Dear colleague,

Electrons with a finite level width obey a kinetic equation of Boltzmann form, and for the model of phosphorus-doped silicon set up below this equation ties the conductivity to the width through the Drude formula. I will take you there in seven problems, with the following conventions.

The electrons have charge $-e$ and occupy one band, so Green's functions and self-energies are scalars. The variable $\omega$ is an energy, and $\varepsilon(\mathbf p,\mathbf r,t)$ is the single-particle energy including the external potential. Each two-point function is represented by its Wigner transform,

$$X(\omega,\mathbf p,t,\mathbf r)=\int ds\,d^3y\;\exp\!\Big[\frac{i(\omega s-\mathbf p\cdot\mathbf y)}{\hbar}\Big]\,X\big(\mathbf r+\tfrac{\mathbf y}{2},t+\tfrac s2;\ \mathbf r-\tfrac{\mathbf y}{2},t-\tfrac s2\big).$$

A convolution in space and time then becomes the Moyal product, which to first order in gradients is

$$X\circ Y=XY+\frac{i\hbar}{2}\{X,Y\},\tag{1}$$

$$\{X,Y\}=\partial_\omega X\,\partial_tY-\partial_tX\,\partial_\omega Y-\nabla_pX\cdot\nabla_rY+\nabla_rX\cdot\nabla_pY .$$

Every derivative with respect to $t$ or $\mathbf r$ counts as one order, at fixed level width. My premise is that all functions vary slowly on the time $\hbar/\delta\omega$ and the length $\hbar/\delta p$, where $\delta\omega$ and $\delta p$ are the smallest intervals of energy and momentum over which they change, the level width included.

With $G^<(1,2)=(i/\hbar)\langle\psi^\dagger(2)\psi(1)\rangle$, I define real functions $\Gamma$, $R$, $A$, $f$ and $S$ by

$$\Sigma^R=\mathrm{Re}\,\Sigma^R-\tfrac i2\Gamma,\qquad G^R=R-\tfrac i2A,\qquad G^<=iAf,\qquad \Sigma^<=iS .$$

Here $\Gamma$ is the level width, $A$ the spectral function and $f$ the occupation at given $\omega$ and $\mathbf p$. The rates of scattering in and out are $S/\hbar$ and $(\Gamma-S)/\hbar$. Advanced functions are the complex conjugates of retarded ones. With $M=\omega-\varepsilon-\mathrm{Re}\,\Sigma^R$ and $L=M+i\Gamma/2$, and with the memory of the initial state assumed to have decayed, the Dyson and Keldysh equations read

$$L\circ G^R=G^R\circ L=1,\qquad G^<=G^R\circ\Sigma^<\circ G^A.\tag{2}$$

## Problem 1. The spectrum

Show that $G^R$ receives no correction of first order in gradients, and find a relation between the brackets of $A$ and $R$.

**Solution.** The bracket is antisymmetric, so the two Dyson equations become

$$LG^R\pm\frac{i\hbar}{2}\{L,G^R\}=1 .$$

Their sum gives $G^R=1/L$. Their difference demands $\{L,G^R\}=0$, which this solution satisfies, because the bracket of $L$ with a function of $L$ vanishes. Hence

$$G^R=\frac1{M+i\Gamma/2},\qquad A=\frac{\Gamma}{\Delta},\qquad R=\frac M\Delta,\qquad \Delta=M^2+\frac{\Gamma^2}{4}.\tag{3}$$

The imaginary part of $\{M+i\Gamma/2,\,R-iA/2\}=0$ is the relation we want:

$$\{M,A\}=\{\Gamma,R\}.\tag{4}$$

## Problem 2. The Kadanoff–Baym transport equation

Derive the first-order equation of motion for $Af$.

**Solution.** Multiply the Keldysh equation by $L$ from the left and, separately, by $L^*$ from the right. Since $G^A\circ L^*=1$, you obtain

$$L\circ(Af)=S\circ G^A,\qquad (Af)\circ L^*=G^R\circ S .$$

Subtract the second equation from the first and expand with (1). On the left, $L-L^*=i\Gamma$ and $L+L^*=2M$ give $i\Gamma Af+i\hbar\{M,Af\}$. On the right, $G^A-G^R=iA$ and $G^A+G^R=2R$ give $iSA+i\hbar\{S,R\}$. Therefore

$$\hbar\{M,Af\}-\hbar\{S,R\}=C,\tag{5}$$

$$C=A(S-\Gamma f)=A\big[S(1-f)-(\Gamma-S)f\big].$$

The collision term $C$ is gain minus loss. I call the first bracket in (5) the drift term and the second the back-flow term.

## Problem 3. The Botermans–Malfliet form

Show that $\Sigma^<$ may be replaced by $i\Gamma f$ in the back-flow term, and reduce (5) to an equation in which the brackets act on $f$.

**Solution.** By the definition of $C$ we have $S=\Gamma f+C/A$. Equation (5) shows that $C$ is of first order in gradients. The bracket $\{C/A,R\}$ is then of second order and lies beyond the order kept in (1). We may thus put $S=\Gamma f$ in the back-flow term, while the difference $S-\Gamma f$ is retained in $C$, where it enters at first order.

The product rule gives

$$\{M,Af\}-\{\Gamma f,R\}=f\big[\{M,A\}-\{\Gamma,R\}\big]+A\{M,f\}+\Gamma\{R,f\}.$$

The square bracket vanishes by (4). Since $R$ is a function of $M$ and $\Gamma$, the chain rule gives

$$\{R,f\}=\frac{\Gamma^2/4-M^2}{\Delta^2}\{M,f\}-\frac{M\Gamma}{2\Delta^2}\{\Gamma,f\}.$$

The total coefficient of $\{M,f\}$ is

$$\frac\Gamma\Delta+\frac{\Gamma(\Gamma^2/4-M^2)}{\Delta^2}=\frac{\Gamma^3}{2\Delta^2}=\frac{A^2\Gamma}{2},$$

and that of $\{\Gamma,f\}$ is $-M\Gamma^2/(2\Delta^2)=-A^2M/2$. The result is the Botermans–Malfliet equation,

$$\boxed{\;\hbar\,\frac{A^2\Gamma}{2}\Big[\{M,f\}-\frac M\Gamma\{\Gamma,f\}\Big]=C\;}\tag{6}$$

Its derivation used the slow variation in $t$ and $\mathbf r$ and no expansion in $\Gamma$.

## Problem 4. The Landau–Boltzmann limit

Suppose that $M$ has a single zero at $\omega=E(\mathbf p,\mathbf r,t)$, with $Z^{-1}=\partial_\omega M>0$ there. Suppose also that $\Gamma$ is small compared with the energy intervals over which $S$, $\Gamma$ and the derivatives of $M$ change. Define the quasiparticle occupation by an integral over the peak of $A$,

$$\phi(\mathbf p,\mathbf r,t)=\frac1Z\int\frac{d\omega}{2\pi}\,Af ,$$

and find its equation, keeping the leading term in $\Gamma$ on each side of (6).

**Solution.** By Problem 3, $f$ differs from $\bar f=S/\Gamma$ by a term of first order in gradients. In the brackets of (6) you may therefore replace $f$ by $\bar f$, which is smooth across the peak.

At fixed $\Gamma$ put $M=(\Gamma/2)\tan\theta$, with $|\theta|<\pi/2$. Then

$$A\,dM=2\,d\theta,\qquad \tfrac12A^2\Gamma\,dM=4\cos^2\theta\,d\theta .$$

Both weights have area $2\pi$ and a width proportional to $\Gamma$, so both tend to $2\pi\delta(M)=2\pi Z\,\delta(\omega-E)$. The second term of (6) contains $\{\Gamma,\bar f\}/\Gamma$, which is unchanged when $\Gamma$ is scaled down. It drops out because $M\delta(M)=0$.

At $\omega=E$ every derivative of $M$ equals $Z^{-1}$ times the corresponding derivative of $\omega-E$, so

$$Z\{M,\bar f\}=\partial_t\bar f+\partial_tE\,\partial_\omega\bar f+\nabla_pE\cdot\nabla_r\bar f-\nabla_rE\cdot\nabla_p\bar f .$$

This expression is already of first order in gradients, so in it you may identify $\bar f$ at $\omega=E$ with $\phi$. The first two terms then form $\partial_t\phi$. In the last two you may replace $\bar f$ by $\phi$, since the added terms $\pm\,\partial_\omega\bar f\,\nabla_pE\cdot\nabla_rE$ cancel.

On the right of (6) the full $f$ is kept. Since $S$ and $\Gamma$ are smooth across the peak, the definition of $\phi$ gives $\int C\,d\omega/2\pi=Z(S-\Gamma\phi)$, with $S$ and $\Gamma$ taken at $\omega=E$. Integrating (6) with $\int d\omega/2\pi$ thus yields the Landau–Boltzmann equation,

$$\partial_t\phi+\nabla_pE\cdot\nabla_r\phi-\nabla_rE\cdot\nabla_p\phi=\frac Z\hbar\big[S(1-\phi)-(\Gamma-S)\phi\big]_{\omega=E}.\tag{7}$$

## Problem 5. The broadened band of a doped semiconductor

Take $g$ equivalent copies, counting spin and valleys, of an isotropic band $\varepsilon_p=p^2/2m$. A static uniform field $\boldsymbol{\mathcal E}$ adds the potential energy $U=e\boldsymbol{\mathcal E}\cdot\mathbf r$. Donors of density $N$ sit at random positions, each acting as a contact potential of strength $u$ that conserves spin and valley. Let the self-energy be that of the self-consistent Born approximation,

$$\Sigma^{R,<}=W\int\frac{d^3p}{(2\pi\hbar)^3}\,G^{R,<},\qquad W=Nu^2,\tag{8}$$

with the mean donor potential absorbed in the zero of energy. Find $\Gamma$ and the density of states.

**Solution.** For isotropic integrands the momentum measure is $c\sqrt{\varepsilon_p}\,d\varepsilon_p$, with $c=(2m)^{3/2}/(4\pi^2\hbar^3)$. The self-energy (8) is independent of $\mathbf p$, so (3) gives $G^R=1/(z-\varepsilon_p)$ with $z=\omega-U-\Sigma^R$.

The real part of the integral diverges at large momentum through a term independent of $z$. I absorb this term in the zero of energy too, by adding $1/\varepsilon_p$ to $G^R$ under the integral. With $\varepsilon_p=\kappa^2$, the residue theorem gives

$$\Sigma^R=Wc\int_{-\infty}^{\infty}\frac{z\,d\kappa}{z-\kappa^2}=-2ib\sqrt z,\qquad b=\frac{\pi Wc}{2},\qquad \mathrm{Im}\sqrt z>0 .$$

The definition of $z$ becomes $z=\omega-U+2ib\sqrt z$, or

$$(\sqrt z-ib)^2=x,\qquad x=\omega-U-b^2 .$$

For $x>0$ the root with positive width is $\sqrt z=a+ib$, where $a=\sqrt x$. Its continuation to $x<0$ is $\sqrt z=i(b+\sqrt{-x})$, for which $z$ is negative and $A=0$. Thus $x$ is the energy above the local band edge, and inside the band

$$\mathrm{Re}\,\Sigma^R=2b^2,\qquad \Gamma=4ab=2\pi Wc\sqrt x,\qquad M=a^2-b^2-\varepsilon_p .\tag{9}$$

The imaginary part of (8) is $\Gamma=Wc\int\sqrt{\varepsilon_p}\,A\,d\varepsilon_p$, and comparison with (9) gives

$$\int_0^\infty\sqrt{\varepsilon_p}\,A\,d\varepsilon_p=2\pi a .\tag{10}$$

The density of states, which is $g$ times the momentum integral of $A/2\pi$, is therefore $D(x)=gc\sqrt x$. The number of states per volume below $x$ is $n(x)=\tfrac23gc\,x^{3/2}$.

## Problem 6. The conductivity at finite width

Solve (6) for this model in the steady state, to first order in the field, and find the conductivity $\sigma$.

**Solution.** Write $f=f_0(x)+\delta f$. Here $f_0$ is the Fermi function with its chemical potential a fixed distance $E_F$ above the local band edge, so that the density is uniform. The correction $\delta f$ is of first order in the field and odd in $\mathbf p$.

Position enters through $x$, with $\nabla_rx=-e\boldsymbol{\mathcal E}$, so brackets containing $\delta f$ are of second order in the field. Nothing depends on $t$, and both $\Gamma$ and $f_0$ are independent of $\mathbf p$. With $\mathbf v=\mathbf p/m$ and $f_0'=df_0/dx$, this leaves

$$\{\Gamma,f_0\}=0,\qquad \{M,f_0\}=-e\,\mathbf v\cdot\boldsymbol{\mathcal E}\,f_0' .$$

The odd function $\delta f$ drops out of the integral (8). Hence $S=\Gamma f_0$ and $C=-A\Gamma\,\delta f$, and (6) is solved by

$$\delta f=\frac{\hbar A}{2}\,e\,\mathbf v\cdot\boldsymbol{\mathcal E}\,f_0' .\tag{11}$$

The current density is

$$\mathbf j=-eg\int\frac{d\omega}{2\pi}\int\frac{d^3p}{(2\pi\hbar)^3}\,\mathbf v\,A\,\delta f .$$

The squared velocity component along the field has the angular average $2\varepsilon_p/3m$, so

$$\sigma=\frac{ge^2\hbar c}{6\pi m}\int_0^\infty dx\,(-f_0')\,J(x),\qquad J=\int_0^\infty\varepsilon_p^{3/2}A^2\,d\varepsilon_p .\tag{12}$$

To evaluate $J$, put $\varepsilon_p=\kappa^2$ and $P_\pm=(\kappa\pm a)^2+b^2$. Then $\Delta=P_+P_-$ and $P_+-P_-=4a\kappa$, so $\kappa A=b\,(1/P_--1/P_+)$. With integrals over the whole $\kappa$ axis,

$$J=\int\kappa^4A^2\,d\kappa=2b^2\left[\int\frac{\kappa^2\,d\kappa}{P_-^2}-\int\frac{\kappa^2\,d\kappa}{P_+P_-}\right].$$

Shifting $\kappa$ by $a$ shows that the first integral is $\pi a^2/2b^3+\pi/2b$. The second is the integral (10) divided by $\Gamma=4ab$, namely $\pi/2b$. Thus $J=\pi a^2/b=4\pi a^3/\Gamma$, and

$$\sigma=\frac{e^2}{m}\int_0^\infty dx\,(-f_0')\,n(x)\,\frac{\hbar}{\Gamma(x)} .\tag{13}$$

The Landau–Boltzmann equation (7), with $Z=1$, $E=\varepsilon_p+U$ and the width $2\pi Wc\sqrt{\varepsilon_p}$, gives $\delta\phi=(\hbar/\Gamma)\,e\,\mathbf v\cdot\boldsymbol{\mathcal E}\,f_0'$. Its current reproduces (13) with $\varepsilon_p$ in place of $x$. In this model, then, (6) and (7) give the same conductivity at equal density, temperature and $W$.

The back-flow term is needed for this agreement. If you drop $\Gamma\{R,f\}$ in Problem 3, the factor $\hbar A/2$ in (11) becomes $\hbar/\Gamma$. The integrand of $J$ then falls as $\varepsilon_p^{-1/2}$, and the conductivity diverges.

## Problem 7. A model of phosphorus-doped silicon

Take a donor density $N$ of 10²⁰ cm$^{-3}$ at zero temperature. Assume one band electron per donor, a mass of 0.3 electron masses, and a degeneracy $g$ of 12, from two spins and six valleys. Assume also that $u$ is the Fourier component at zero wave vector of the Thomas–Fermi screened donor potential. Find the width, the conductivity and the share of the current carried by states with $|M|>\Gamma/2$. Because of these assumptions, the numbers you obtain belong to the model and are not properties of real silicon.

**Solution.** At zero temperature $-f_0'=\delta(x-E_F)$ and $n(E_F)=N$. Equation (13) becomes the Drude formula,

$$\sigma=\frac{Ne^2\tau}{m},\qquad \tau=\frac{\hbar}{\Gamma_F},\qquad \Gamma_F=\Gamma(E_F).\tag{14}$$

The density fixes $E_F=\hbar^2k_F^2/2m$, with $k_F=(6\pi^2N/g)^{1/3}$.

In a medium of permittivity $\epsilon_s$, the screened potential at wave vector $q$ is $-e^2/[\epsilon_s(q^2+q_s^2)]$, with $q_s^2=e^2D(E_F)/\epsilon_s$. At $q=0$ the permittivity cancels, and $u=-1/D(E_F)$. Inserting this in (9) and using $N=\tfrac23D(E_F)E_F$, you find

$$\Gamma_F=\frac{2\pi N}{gD(E_F)}=\frac{4\pi}{3g}E_F,\qquad \sigma=\frac{g^2e^2k_F}{4\pi^3\hbar}.$$

The assumed mass cancels from $\sigma$, which grows as $N^{1/3}$. The model gives the following values.

| Quantity | Value |
|---|---|
| Fermi wave number $k_F$ | 0.790 nm$^{-1}$ |
| Fermi energy $E_F$ | 79.3 meV |
| Level width $\Gamma_F$ | 27.7 meV |
| Ratio $\Gamma_F/E_F$ | 0.349 |
| Relaxation time $\tau$ | 23.8 fs |
| Mobility $e\tau/m$ | 139 cm$^2$/(V s) |
| Conductivity $\sigma$ | 2230 S/cm |

By (12), the current at $x=E_F$ is distributed over band energies with the weight $\varepsilon_p^{3/2}A^2/J$. By (9), the states with $|M|<\Gamma/2$ lie between $\varepsilon_\pm=a^2-b^2\pm2ab$. The share of the current carried outside this interval is

$$1-\frac1J\int_{\varepsilon_-}^{\varepsilon_+}\varepsilon_p^{3/2}A^2\,d\varepsilon_p ,$$

which numerical integration puts at 19 percent. Equation (14) includes these states. Within the model, you therefore obtain the full width at half maximum of $A$, taken as a function of $\varepsilon_p$ at the Fermi level, from the zero-temperature conductivity and the density as $\Gamma_F=\hbar Ne^2/(m\sigma)$.

The current is concentrated more tightly around the peak of $A$ than the states are, yet its tails outside the lines $\varepsilon_\pm$ still carry 19 percent of it, the larger part on the high-energy side. You see this in the plot of the current weight $\varepsilon_p^{3/2}A^2/J$ and of the weight of the states, $\sqrt{\varepsilon_p}\,A/(2\pi a)$, against the band energy, at $x=E_F$ and $\Gamma_F/E_F=0.349$. By (12) and (10), each has unit area over the whole band.

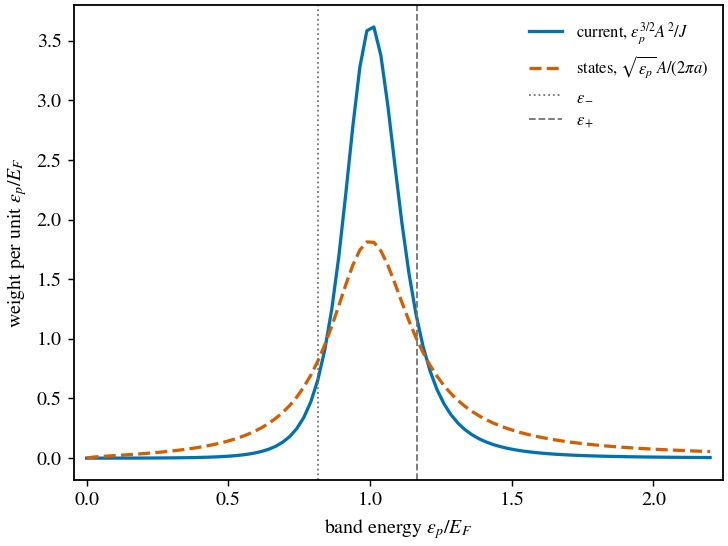

